# Response of equilibrium-limited HCl cleaning of InAs deposits to changes of flow, pressure and temperature

## Question

An InAs deposit in a hot chamber is removed by HCl carried in hydrogen at reduced pressure, through the reaction

$$\mathrm{InAs(s)+HCl}\;\rightleftharpoons\;\mathrm{InCl}+\tfrac1m\,\mathrm{As}_m+\tfrac12\,\mathrm{H_2}. \tag{1}$$

The arsenic leaves as dimers ($m=2$) or as tetramers ($m=4$), and the gas leaves the chamber in equilibrium with the deposit. In the baseline state the temperature is 600 K, the total pressure 10 kPa, the hydrogen flow 0.001 mol/s and the HCl flow 2.0 × 10⁻⁵ mol/s. The deposit amounts to 0.001 mol.

The deposit is treated as a model of InAs. Its reaction enthalpy $\Delta H_m$ per mole of solid is assumed to be 180 kJ/mol for dimers and 120 kJ/mol for tetramers, independent of temperature. Numbers that depend on these or on other assumed parameters belong to the model.

In which direction, and by what factor, does the removal rate $J$ (moles of InAs per unit time) respond to each of the following changes? Flows, total pressure and temperature keep their baseline values unless they are named.

- **A.** The HCl flow is doubled.
- **B.** The total pressure is halved.
- **C.** The hydrogen flow is doubled.
- **D.** The hydrogen flow and the total pressure are both doubled, so that the volumetric flow of the carrier stays the same.
- **E.** Three quarters of the hydrogen is replaced by an inert gas.
- **F.** Arsenic vapour is added to the feed, with a flow of As atoms equal to $u$ = 4 times the baseline removal rate.
- **G.** The temperature is raised by 20 K.

## Answer

In excess hydrogen, at small conversion of the HCl and with no other source of arsenic, the InCl pressure follows the law

$$p_{\mathrm{InCl}}\propto p_{\mathrm{HCl}}^{\,n}\;p_{\mathrm{H_2}}^{-n/2},\qquad n=\frac{m}{m+1}. \tag{2}$$

The order in HCl is 2/3 for dimers and 4/5 for tetramers. The order in hydrogen is −1/3 and −2/5, respectively.

Let $F$ be the molar flow of the carrier (hydrogen plus inert gas), $y$ the hydrogen fraction of the carrier, $F_{\mathrm{HCl}}$ the HCl feed, $P$ the total pressure and $K_m$ the equilibrium constant of reaction (1). The removal rate then scales as

$$J\propto K_m^{\,n}\;F_{\mathrm{HCl}}^{\,n}\;F^{\,1-n}\;y^{-n/2}\;P^{\,n/2-1}. \tag{3}$$

The responses are listed below. In the last row $R$ is the gas constant, and $T$ and $T'$ are the old and new temperatures.

| Change | Rate | Factor on $J$ | $m=2$ | $m=4$ |
|---|---|---|---|---|
| A. HCl flow doubled | rises | $2^{n}$ | 1.59 | 1.74 |
| B. Pressure halved | rises | $2^{1-n/2}$ | 1.59 | 1.52 |
| C. Hydrogen flow doubled | rises | $2^{1-n}$ | 1.26 | 1.15 |
| D. Hydrogen flow and pressure doubled | falls | $2^{-n/2}$ | 0.794 | 0.758 |
| E. Hydrogen fraction cut to 1/4 | rises | $4^{n/2}$ | 1.59 | 1.74 |
| F. Arsenic added | falls | root $r$ of $r^m(r+u)=1$ | 0.473 | 0.680 |
| G. Temperature raised | rises | $\exp\left[\frac{n\Delta H_m}{R}\left(\frac1T-\frac1{T'}\right)\right]$ | 2.17 | 1.86 |

The factors for A to F contain neither the equilibrium constant nor the enthalpy. Those for G rest on the assumed enthalpies.

## Premises and conventions

1. The gases are ideal, and the temperature and total pressure are uniform over the deposit.
2. The deposit is pure stoichiometric InAs of unit activity. No other condensed phase is present.
3. The gas consists of HCl, H₂, InCl, one arsenic species $\mathrm{As}_m$ and, in case E, an inert diluent. The last section admits both arsenic species together.
4. The feed contains no InCl. It contains no arsenic except in case F, where the arsenic enters as $\mathrm{As}_m$.
5. The flow is steady, and the outgoing gas is in equilibrium with the solid as long as any deposit remains.

Partial pressures are divided by the standard pressure $p^\circ$ = 100 kPa. The reduced pressures of InCl, HCl, H₂ and $\mathrm{As}_m$ in the outgoing gas are written $g$, $h$, $w$ and $a_m$, and the reduced total pressure is $\Pi=P/p^\circ$. With $F_{\mathrm{As}}$ the feed of arsenic counted in atoms, the two feed ratios and the conversion of HCl are

$$x=\frac{F_{\mathrm{HCl}}}{F},\qquad \sigma=\frac{F_{\mathrm{As}}}{F},\qquad X=\frac{J}{F_{\mathrm{HCl}}}.$$

*Excess hydrogen* means $x\ll1$, $\sigma\ll1$ and $xX\ll y$: the carrier sets the total flow, and the reaction adds little to the hydrogen. *Small conversion* means $X\ll1$. Equations (2) and (3) hold under premises 1 to 5, these two conditions and $\sigma=0$.

## Proof of the law

The law of mass action for reaction (1), with the solid at unit activity, reads

$$K_m=\frac{g\,a_m^{1/m}\,w^{1/2}}{h}. \tag{4}$$

Each formula unit removed puts one In atom and one As atom into the gas. With no arsenic in the feed, the outgoing stream holds equal numbers of both, so that $m\,a_m=g$. Substitution in (4) gives

$$g^{1+1/m}=m^{1/m}K_m\,h\,w^{-1/2}.$$

At small conversion $h$ equals its feed value $h_0=x\Pi$, and in excess hydrogen $w=y\Pi$. Raising both sides to the power $n=1/(1+1/m)$ gives

$$g=m^{1/(m+1)}\,K_m^{\,n}\,h_0^{\,n}\,w^{-n/2}, \tag{5}$$

which is (2). The order is fractional because the unknown $g$ enters (4) twice: once as the InCl pressure and once, to the power $1/m$, through the arsenic that accompanies it. No property of indium has been used, so the same law holds for GaAs and GaCl under the same premises.

The removal rate is the flow of InCl out of the chamber. The mole fraction of InCl is $g/\Pi$, and the total flow in excess hydrogen is $F$. Hence $J=Fg/\Pi$, and (5) yields

$$J=F_{\mathrm{HCl}}\,X_0,\qquad X_0=m^{1/(m+1)}\,K_m^{\,n}\,x^{\,n-1}\,y^{-n/2}\,\Pi^{\,n/2-1}. \tag{6}$$

Here $X_0$ is the conversion that the limiting law predicts. Inserting $x=F_{\mathrm{HCl}}/F$ gives (3). An equivalent form is $J=p_{\mathrm{InCl}}Q/(RT)$, where $Q=FRT/P$ is the volumetric flow of the carrier. At fixed temperature, each response is therefore the product of a change in the InCl pressure and a change in the volume of gas that carries the InCl away.

## The responses by reasoning

### A. More HCl

If the arsenic pressure stayed fixed, (4) would make the InCl pressure proportional to the HCl pressure. But the additional InCl comes with additional arsenic, which is a product and opposes the reaction. The rate must therefore rise by less than a factor of 2. The volumetric flow is unchanged, and (5) gives the factor $2^n$.

The arsenic pressure enters (4) as a square root for dimers and as a fourth root for tetramers. The opposition is thus weaker for tetramers, and their factor is the larger one. In both cases the conversion falls, by the factor $2^{n-1}$, which is 0.794 for dimers and 0.871 for tetramers.

### B. Lower pressure

Reaction (1) increases the amount of gas by $\nu=1/2+1/m$ moles per mole of solid, so expansion favours the products and the rate must rise. Halving $P$ at fixed flows halves both the HCl pressure and the hydrogen pressure. The InCl pressure changes by $2^{-n}\cdot2^{n/2}=2^{-n/2}$, which is a decrease. The volumetric flow doubles, however, and the product is $2^{1-n/2}$. The chamber is cleaned faster although the InCl pressure in it is lower.

### C. More hydrogen at the same pressure

Hydrogen is a product of (1), but it already makes up the carrier, so its pressure stays at $P$ when its flow is doubled. What changes is the HCl pressure, which is halved, and the volumetric flow, which is doubled. The rate changes by $2^{-n}\cdot2=2^{1-n}$.

For a law of first order in HCl these two effects would cancel. The gain comes from the fractional order: the added carrier dilutes the arsenic, and the equilibrium moves to a higher conversion. The gain is larger for dimers, whose order lies further below 1.

### D. More hydrogen at the same volumetric flow

When $F$ and $P$ are doubled together, $Q$ and the HCl pressure keep their values, while the hydrogen pressure doubles. The equilibrium moves towards the solid, and the rate changes by $2^{-n/2}$. The same factor follows from applying change C and then the reverse of change B, since $2^{1-n}\cdot2^{n/2-1}=2^{-n/2}$. The sign of the response to the hydrogen flow thus depends on whether the pressure or the volumetric flow is held.

### E. Inert gas in place of hydrogen

The HCl pressure and the volumetric flow are unchanged, and the hydrogen pressure falls to one quarter. Removing a product raises the rate, here by $4^{n/2}=2^n$. Equation (5) depends on the two feed pressures through the ratio $h_0/w^{1/2}$, so quartering the hydrogen has the same effect on the rate as doubling the HCl. Unlike change A, it does so with the same HCl feed, and the conversion rises by the factor $2^n$.

### F. Arsenic in the feed

Added arsenic is an added product, so the rate must fall. With $s=\sigma\Pi$ the arsenic balance becomes $m\,a_m=g+s$. At fixed $h_0$, $w$ and temperature, (4) then requires $g\,(g+s)^{1/m}$ to keep its baseline value $g_{\mathrm b}^{1+1/m}$. Put $r=g/g_{\mathrm b}$, which is the factor on the rate, and note that $s/g_{\mathrm b}=u$. The condition becomes

$$r^m\,(r+u)=1. \tag{7}$$

The left side increases with $r$ and exceeds 1 at $r=1$, so there is one positive root and it lies below 1. Since $r+u>u$, the root also satisfies $r<u^{-1/m}$. This bound is 0.500 for dimers and 0.707 for tetramers, and the roots are 0.473 and 0.680. The same flow of arsenic atoms slows the cleaning more when the vapour consists of dimers.

### G. Higher temperature

The van 't Hoff equation is $d\ln K_m/dT=\Delta H_m/(RT^2)$. The assumed enthalpies are positive, so $K_m$ and the rate rise with temperature. At fixed molar flows and pressure, the temperature enters (6) through $K_m^{\,n}$ alone. Integration at constant $\Delta H_m$ gives

$$\ln\frac{J(T')}{J(T)}=\frac{n\,\Delta H_m}{R}\left(\frac1T-\frac1{T'}\right). \tag{8}$$

The apparent activation energy, defined as $-R\,d\ln J/d(1/T)$, is therefore $n\Delta H_m$. It is smaller than the reaction enthalpy because the arsenic pressure rises together with the InCl pressure. In the model it is 120 kJ/mol for dimers and 96 kJ/mol for tetramers.

## The responses by calculation

### The full balance

The predictions can be checked by solving the equilibrium without the conditions of excess hydrogen and small conversion. Per mole of carrier fed, the outgoing gas contains $x(1-X)$ moles of HCl, $xX$ of InCl, $(xX+\sigma)/m$ of $\mathrm{As}_m$, $y+xX/2$ of hydrogen and $1-y$ of inert gas. Their sum is

$$D=1+x+\frac{xX}{2}+\frac{xX+\sigma}{m}.$$

Each reduced pressure is the corresponding amount multiplied by $\Pi/D$, and (4) becomes

$$K_m=\frac{X}{1-X}\left(\frac{xX+\sigma}{m}\right)^{1/m}\left(y+\frac{xX}{2}\right)^{1/2}\left(\frac{\Pi}{D}\right)^{\nu}. \tag{9}$$

The logarithm of the right side has the derivative

$$\frac1X+\frac1{1-X}+\frac{x}{m(xX+\sigma)}+\frac{x}{4y+2xX}-\frac{\nu^2x}{D}$$

with respect to $X$. The last term is smaller than 1 in magnitude, because $\nu\le1$ and $x<D$, while the first term exceeds 1. The right side of (9) therefore increases from zero at $X=0$ to infinity at $X=1$, and there is one solution.

For $\sigma=0$, raising (9) to the power $n$ and using $n\nu=1-n/2$ gives

$$\frac{X}{X_0}=(1-X)^{n}\;D^{\,1-n/2}\left(1+\frac{xX}{2y}\right)^{-n/2}. \tag{10}$$

The three factors describe the depletion of HCl, the dilution by gases other than the carrier, and the hydrogen formed in the reaction. Each tends to 1 in excess hydrogen at small conversion, where (9) reduces to (6).

### Baseline

The baseline has $x$ = 0.02, $y=1$, $\sigma=0$ and $\Pi$ = 0.10. For the tetramer model the equilibrium constant at 600 K is assumed to be $K_4$ = 0.001. The dimer model is a separate model, whose constant is chosen to give the same baseline in the limiting law; this requires $K_2$ = 9.78 × 10⁻⁵.

For both models, (5) and (6) give an InCl pressure of 9.15 Pa, a conversion $X_0$ = 0.0457 and a removal rate of 9.15 × 10⁻⁷ mol/s. The full balance gives $X$ = 0.0450 for dimers and $X$ = 0.0446 for tetramers. Both lie below $X_0$, so in (10) the depletion of HCl outweighs the dilution.

The limiting law (6) is compared with the full balance (9) in the figure, which shows the conversion against the feed ratio $x$ for both models at 600 K and 10 kPa, with $y=1$ and $\sigma=0$. On the logarithmic axes the law gives straight lines of slope $n-1$, that is −1/3 for dimers and −1/5 for tetramers, and the full balance follows them closely around the baseline $x$ = 0.02. It falls below them at small $x$, where the HCl is depleted, and rises above them at large $x$, where the hydrogen is no longer in excess and the dilution prevails.

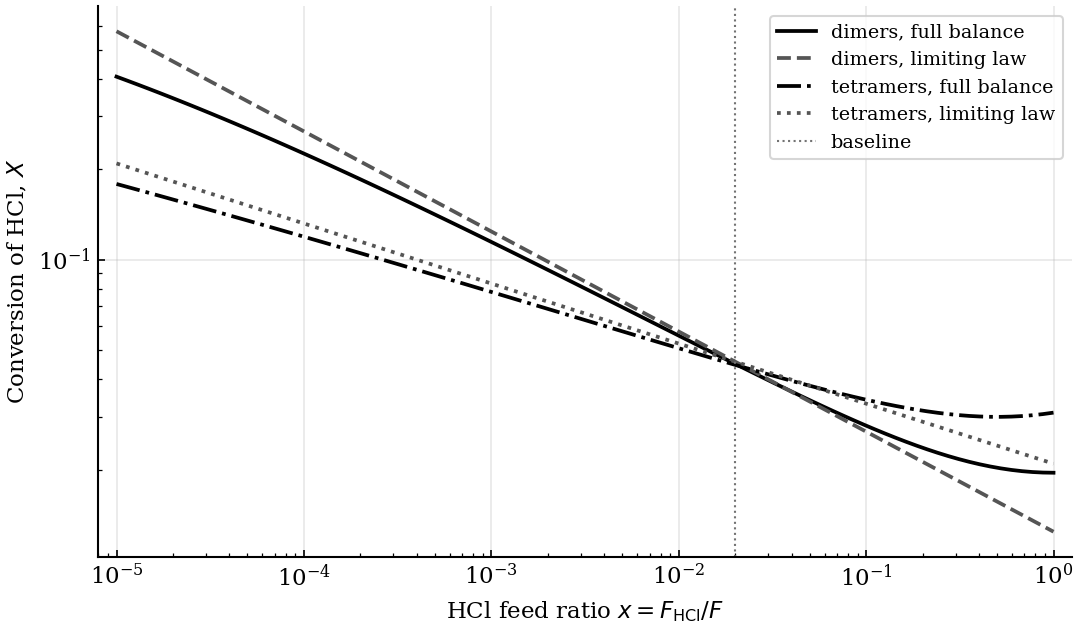

### Changed conditions

In (9), change A doubles $x$, change B halves $\Pi$, and change C halves $x$. Change D halves $x$ and doubles $\Pi$, and change E sets $y=1/4$. Change F sets $\sigma=uxX_0$, with the baseline values of $x$ and $X_0$. Change G multiplies $K_m$ by $\exp[(\Delta H_m/R)(1/T-1/T')]$.

In each case the rate is $J=F_{\mathrm{HCl}}X$. The columns headed "full" give this rate divided by the baseline rate of the full balance.

| Change | $m=2$, predicted | $m=2$, full | $m=4$, predicted | $m=4$, full |
|---|---|---|---|---|
| A | 1.587 | 1.618 | 1.741 | 1.769 |
| B | 1.587 | 1.560 | 1.516 | 1.488 |
| C | 1.260 | 1.242 | 1.149 | 1.136 |
| D | 0.794 | 0.793 | 0.758 | 0.760 |
| E | 1.587 | 1.559 | 1.741 | 1.694 |
| F | 0.473 | 0.481 | 0.680 | 0.686 |
| G | 2.173 | 2.098 | 1.860 | 1.805 |

Every predicted sign is confirmed, and the largest relative difference in size is 3.4 %. In B, E and G the conversion rises at unchanged $x$, the HCl is more depleted, and the full factor lies below the prediction. In A the conversion falls while $D$ rises, and the full factor lies above it.

### Cleaning time and HCl in the exhaust

A deposit of $N$ moles is removed in the time $N/J$. For each mole of InAs, $1/X$ moles of HCl are fed and $(1-X)/X$ moles reach the exhaust unreacted. The full balance for the tetramer model gives the following values.

| Case | Conversion (%) | Cleaning time (s) | Unreacted HCl (mol per mol InAs) |
|---|---|---|---|
| Baseline | 4.46 | 1120 | 21.4 |
| A | 3.95 | 633 | 24.3 |
| B | 6.64 | 753 | 14.1 |
| C | 5.07 | 986 | 18.7 |
| D | 3.39 | 1474 | 28.5 |
| E | 7.56 | 661 | 12.2 |
| F | 3.06 | 1632 | 31.6 |
| G | 8.05 | 621 | 11.4 |

Changes B, C, E and G shorten the cleaning and reduce the amount of HCl sent to the exhaust. Change A shortens it but increases that amount.

By (3), halving the cleaning time through the HCl flow requires a flow larger by $2^{1/n}$, which is 2.83 for dimers and 2.38 for tetramers. The total HCl fed then grows by $2^{1/m}$. Halving the time through the pressure requires the factor $2^{-2(m+1)/(m+2)}$ on $P$, which is 0.354 or 0.315, and the total HCl fed is halved.

## Response of the order itself

The order in HCl rises with the conversion, with the share of tetramers and with the share of the arsenic that comes from the feed, each with the other two held fixed. To prove this, keep the hydrogen in excess, allow any conversion, and let both arsenic species coexist with $a_4=K_{\mathrm d}\,a_2^2$, where $K_{\mathrm d}$ is the constant of $2\,\mathrm{As_2}\rightleftharpoons\mathrm{As_4}$. With $X=g/h_0$, the equilibrium condition and the arsenic balance are

$$K_2=\frac{g\,a_2^{1/2}\,w^{1/2}}{h_0-g},\qquad g+s=2a_2+4a_4. \tag{11}$$

Define the share $f$ of As atoms bound in tetramers, the mean molecular size $\mu$ weighted by atoms, and the share $\theta$ of the arsenic that comes from the deposit:

$$f=\frac{4a_4}{g+s},\qquad \mu=2(1-f)+4f,\qquad \theta=\frac{g}{g+s}.$$

At fixed temperature $d\ln a_4=2\,d\ln a_2$, so the arsenic balance gives

$$\theta\,d\ln g+(1-\theta)\,d\ln s=(1+f)\,d\ln a_2=\frac{\mu}{2}\,d\ln a_2.$$

The remaining HCl varies as $d\ln(h_0-g)=(d\ln h_0-X\,d\ln g)/(1-X)$. Inserting both relations in the logarithmic differential of the equilibrium condition, and multiplying by $1-X$, gives

$$\left[1+\frac{\theta(1-X)}{\mu}\right]d\ln g=d\ln h_0-(1-X)\left[\frac12\,d\ln w+\frac{1-\theta}{\mu}\,d\ln s\right]. \tag{12}$$

The local order in the HCl feed is therefore

$$n_{\mathrm{loc}}=\frac{\partial\ln g}{\partial\ln h_0}=\frac{\mu}{\mu+\theta(1-X)}. \tag{13}$$

It increases with $X$ and $\mu$ and decreases with $\theta$. Since $2\le\mu\le4$ and both $\theta$ and $X$ lie between 0 and 1, it lies between 2/3 and 1. For one species, no arsenic feed and $X\to0$, it equals $m/(m+1)$.

**Higher conversion.** For one species and $\theta=1$, the order is $m/(m+1-X)$. At the baseline conversions it is 0.677 for dimers and 0.807 for tetramers. As $X\to1$, the order in HCl tends to 1 and the order in hydrogen tends to zero, so the rate is set by the HCl supply. Because $X_0\propto x^{-1/(m+1)}$, the premise of small conversion puts a lower limit on the HCl feed. With the other baseline conditions held, $X_0$ reaches 1/10 at $x$ = 0.0019 for dimers and at $x$ = 4.0 × 10⁻⁴ for tetramers.

**Arsenic from the feed.** When the added arsenic dominates, $\theta\to0$. At small conversion, (12) then gives the orders 1 in HCl, −1/2 in hydrogen and $-1/\mu$ in the added arsenic. The fractional order in HCl disappears because the arsenic pressure no longer follows the removal rate.

**Mixed vapour.** Take small conversion, no arsenic feed and an assumed baseline share $f$ = 0.5, for which the local order is 0.75. Let change A multiply $a_2$ by $\tau$, and hence $a_4$ by $\tau^2$. By (11), the factor $r$ on the rate satisfies

$$r=(1-f)\,\tau+f\,\tau^2,\qquad r\,\tau^{1/2}=2.$$

The solution is $\tau$ = 1.40 and $r$ = 1.69, which lies between the dimer factor 1.59 and the tetramer factor 1.74. The share of tetramers rises to $f\tau^2/r$ = 0.584, so doubling the HCl flow also raises the local order, to 0.760.